\section{Drift-enhanced electron leakage past a polarised blocking layer}

Electrons that cross the blocking layer of a light-emitting diode are carried into the p-side by diffusion and drift. The first calculation of this leakage below is \emph{wrong}: it takes the barrier height from flat bands and ignores the polarisation charge at the blocking layer.

\subsection*{Model}

Let $x$ run along the polar $c$ axis from the last quantum well of a blue diode towards the p-contact. An undoped GaN spacer fills $-d-a<x<-d$, an $\mathrm{Al}_{0.15}\mathrm{Ga}_{0.85}\mathrm{N}$ blocking layer fills $-d<x<0$, and Mg-doped p-GaN fills $x>0$. The elementary charge is $e>0$. The total current density $J$ and the electron leakage $J_L$ through $x=0$ are magnitudes. The premises are as follows.

\begin{enumerate}
\item Electrons obey Boltzmann statistics and move by steady drift and diffusion, with the same effective density of states, mobility $\mu_n$ and diffusivity $D=\mu_nk_BT/e$ in all layers. Their quasi-Fermi level is flat across the spacer and continuous at both interfaces. Their density $n_w$ in the spacer at the well edge is prescribed, and the bias takes the value that this requires.
\item The spacer has permittivity $\varepsilon$ and no space charge. The blocking layer is neutral, field-free and free of recombination. At either face its conduction edge lies $\Delta$ above that of GaN.
\item The step in polarisation binds a sheet of charge to each face of the blocking layer. The sheet at $x=-d$, net of any acceptor charge in that plane, has density $\sigma$, assumed positive. The opposite sheet at $x=0$ is cancelled by holes in its own plane.
\item The p-layer is semi-infinite, with uniform hole conductivity $s_p$ and electron lifetime $\tau$. The leakage is small: $J_L\ll J$, and the electron density $n$ there satisfies $e\mu_nn\ll s_p$.
\end{enumerate}

We take $T=400\,\mathrm{K}$ and $\varepsilon=10.4\,\varepsilon_0$, the compiled room-temperature static value for GaN along $c$ (Ioffe Institute), used unchanged at $T$. The other parameters are assumed, so the numerical results belong to the model: $a=3\,\mathrm{nm}$, $d=10\,\mathrm{nm}$, $\Delta=0.15\,\mathrm{eV}$, $\sigma/e=2.0 \times 10^{12}\,\mathrm{cm^{-2}}$, $n_w=1.0 \times 10^{13}\,\mathrm{cm^{-3}}$, $\mu_n=200\,\mathrm{cm^2\,V^{-1}\,s^{-1}}$, $\tau=2\,\mathrm{ns}$ and $s_p=0.5\,\mathrm{S\,cm^{-1}}$.

\subsection*{The wrong attempt}

At small leakage the field in the p-layer has magnitude $J/s_p$ and points towards the junction. Electrons therefore drift along $+x$ with speed $v=\mu_nJ/s_p$. Their flux is $vn-Dn'$, where a prime denotes $d/dx$, and continuity gives
\begin{equation}
Dn''-vn'-\frac{n}{\tau}=0 .
\label{eq:cont}
\end{equation}
Let $n_p$ be the density just beyond the blocking layer. The decaying solution is $n=n_p\exp(-\kappa x)$, where $\kappa$ is the positive root of $D\kappa^2+v\kappa-1/\tau=0$. The flux at $x=0$ is $n_p(v+D\kappa)$, so
\begin{equation}
J_L=en_pS,\qquad S=\frac{v}{2}+\sqrt{\frac{v^2}{4}+\frac{D}{\tau}} .
\label{eq:leak}
\end{equation}

To find $n_p$, define the barrier height $\Phi$ as the conduction edge of the blocking layer minus that of the spacer at the well edge. Inside the blocking layer the density falls linearly from $n_w\exp(-\Phi/k_BT)$ at $x=-d$ to $n_p\exp(-\Delta/k_BT)$ at $x=0$. Hence
\begin{equation}
J_L=\frac{eD}{d}\left[n_w\exp\left(-\frac{\Phi}{k_BT}\right)-n_p\exp\left(-\frac{\Delta}{k_BT}\right)\right].
\label{eq:block}
\end{equation}
Equating \eqref{eq:leak} and \eqref{eq:block} gives
\begin{equation}
n_p=n_w\,\frac{K}{K+S}\exp\left(\frac{\Delta-\Phi}{k_BT}\right),\qquad
K=\frac{D}{d}\exp\left(-\frac{\Delta}{k_BT}\right).
\label{eq:np}
\end{equation}
Reading the barrier from a flat-band diagram, we put
\begin{equation}
\Phi=\Delta\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
and obtain
\begin{equation}
J_L^{\mathrm{fb}}=en_w\,\frac{KS}{K+S}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Here $K=8.88 \times 10^{4}\,\mathrm{cm\,s^{-1}}$. At $J=100\,\mathrm{A\,cm^{-2}}$ we have $S=8.20 \times 10^{4}\,\mathrm{cm\,s^{-1}}$, and the wrong answer is $J_L^{\mathrm{fb}}=0.0683\,\mathrm{A\,cm^{-2}}$.

\subsection*{The symptom}

Equation~\eqref{eq:wrong} contains neither $\sigma$ nor $a$. It predicts the same leakage whether the sheet in front of the barrier attracts electrons, repels them or is absent. Gauss's law shows that this is inconsistent. Let $\mathcal{E}_s$ and $\mathcal{E}_b$ be the $x$ components of the field in the spacer and in the blocking layer, and let $\varepsilon_b$ be the permittivity of the latter. A pillbox around $x=-d$ requires
\begin{equation}
\varepsilon_b\mathcal{E}_b-\varepsilon\mathcal{E}_s=\sigma .
\label{eq:gauss}
\end{equation}
Flat bands make the left side zero, whereas the right side is $0.00320\,\mathrm{C\,m^{-2}}$. The bands cannot be flat on both sides of a charged interface.

\subsection*{The faulty line}

The fault is \eqref{eq:slip}. Equations~\eqref{eq:cont}--\eqref{eq:np} hold for any $\Phi$ under the premises. The offset $\Delta$ is a step at a single plane, while $\Phi$ compares two planes a distance $a$ apart and so includes the change in electrostatic energy between them. Equation~\eqref{eq:slip} omits that change.

\subsection*{The mended derivation}

With $\mathcal{E}_b=0$, \eqref{eq:gauss} gives $\mathcal{E}_s=-\sigma/\varepsilon$. From the well edge to the blocking layer the potential rises by
\begin{equation}
\phi=-\int_{-d-a}^{-d}\mathcal{E}_s\,dx=\frac{\sigma a}{\varepsilon}.
\label{eq:phi}
\end{equation}
The conduction edge thus falls by $e\phi$ across the spacer before it steps up by $\Delta$:
\begin{equation}
\Phi=\Delta-\frac{e\sigma a}{\varepsilon}.
\label{eq:barrier}
\end{equation}
Inserting \eqref{eq:barrier} in \eqref{eq:np}, with $u=e\sigma a/(\varepsilon k_BT)$, yields
\begin{equation}
J_L=en_p\left[\frac{v}{2}+\sqrt{\frac{v^2}{4}+\frac{D}{\tau}}\right],\qquad
n_p=n_w\,\frac{K}{K+S}\exp(u),\qquad v=\frac{\mu_nJ}{s_p}.
\label{eq:right}
\end{equation}

To separate diffusion from drift, write $S_0=\sqrt{D/\tau}$ and $J_c=2s_pS_0/\mu_n$. Then
\begin{equation}
S=S_0\left[\frac{J}{J_c}+\sqrt{1+\frac{J^2}{J_c^2}}\right].
\label{eq:cross}
\end{equation}
At given $n_p$ the leakage passes from the diffusion-limited value $en_pS_0$ for $J\ll J_c$ to the drift-limited value $en_p\mu_nJ/s_p$ for $J\gg J_c$. At given $n_w$, faster removal also lowers $n_p$, and drift multiplies the leakage by
\begin{equation}
G=\frac{S\,(K+S_0)}{S_0\,(K+S)} .
\label{eq:gain}
\end{equation}
This factor rises from 1 towards $1+K/S_0$, the limit in which the supply through the blocking layer sets the current.

\subsection*{Size of the error}

At equal $n_w$ and $J$, dividing \eqref{eq:right} by \eqref{eq:wrong} gives
\begin{equation}
\frac{J_L}{J_L^{\mathrm{fb}}}=\exp\left(\frac{e\sigma a}{\varepsilon k_BT}\right).
\label{eq:ratio}
\end{equation}
The two cases differ in bias: $n_w$ ties the electron quasi-Fermi level to the bands at the well edge, and the doping ties the hole level to the bands of the p-layer, so the separation of these levels exceeds its flat-band value by $e\phi$.

In the model the spacer field has magnitude $0.0348\,\mathrm{V\,nm^{-1}}$, and $\phi=0.104\,\mathrm{V}$. The barrier is $0.046\,\mathrm{eV}$ instead of $0.15\,\mathrm{eV}$, and $u=3.03$. The flat-band answer is too small by a factor of $20.7$. The table gives both answers at fixed $n_w$, together with the share $v/S$ of the flux at $x=0$ that drift carries.

\begin{center}
\begin{tabular}{ccccc}
\hline
$J$ & $v/S$ & $n_p$ (mended) & $J_L^{\mathrm{fb}}$ (wrong) & $J_L$ (mended)\\
($\mathrm{A\,cm^{-2}}$) & & ($\mathrm{cm^{-3}}$) & ($\mathrm{A\,cm^{-2}}$) & ($\mathrm{A\,cm^{-2}}$)\\
\hline
$30$ & $0.18$ & $1.19 \times 10^{14}$ & $0.0601$ & $1.24$\\
$100$ & $0.49$ & $1.07 \times 10^{14}$ & $0.0683$ & $1.41$\\
$300$ & $0.83$ & $7.89 \times 10^{13}$ & $0.0880$ & $1.82$\\
$1000$ & $0.98$ & $3.69 \times 10^{13}$ & $0.117$ & $2.42$\\
\hline
\end{tabular}
\end{center}

The crossover lies at $J_c=294\,\mathrm{A\,cm^{-2}}$. In the last row $G=2.06$, against the limit $2.51$. The small-leakage ratios are largest in the first row, where $J_L/J=0.041$ and $e\mu_nn_p/s_p=0.0076$. The electrons in the spacer, $n_wa[\exp(u)-1]/u$ per unit area, amount to a fraction $9.7 \times 10^{-6}$ of $\sigma/e$, consistent with the neglect of their space charge.

The mended leakage $J_L$ lies above the flat-band answer $J_L^{\mathrm{fb}}$ by the same factor of $20.7$ at every current, as the logarithmic plot against $J$ shows for fixed $n_w=1.0 \times 10^{13}\,\mathrm{cm^{-3}}$, $a=3\,\mathrm{nm}$ and $T=400\,\mathrm{K}$. Both curves rise as drift takes over around $J_c$. The mended one climbs from near its diffusion-only value of $1.17\,\mathrm{A\,cm^{-2}}$ towards the limit $en_wK\exp(u)=2.94\,\mathrm{A\,cm^{-2}}$ set by the supply through the blocking layer.

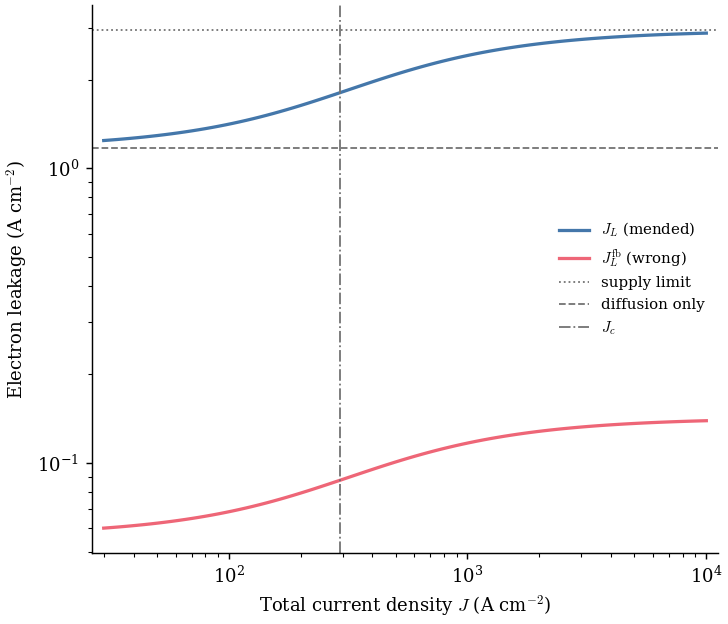

The ratio \eqref{eq:ratio} is independent of $J$, so the slip changes neither $J_c$ nor the shape of the leakage curve. It changes the dependence on the spacer: within the premises, each additional $0.69\,\mathrm{nm}$ of spacer, the length $\varepsilon k_BT\ln 2/(e\sigma)$, doubles the leakage, while the flat-band answer stays the same.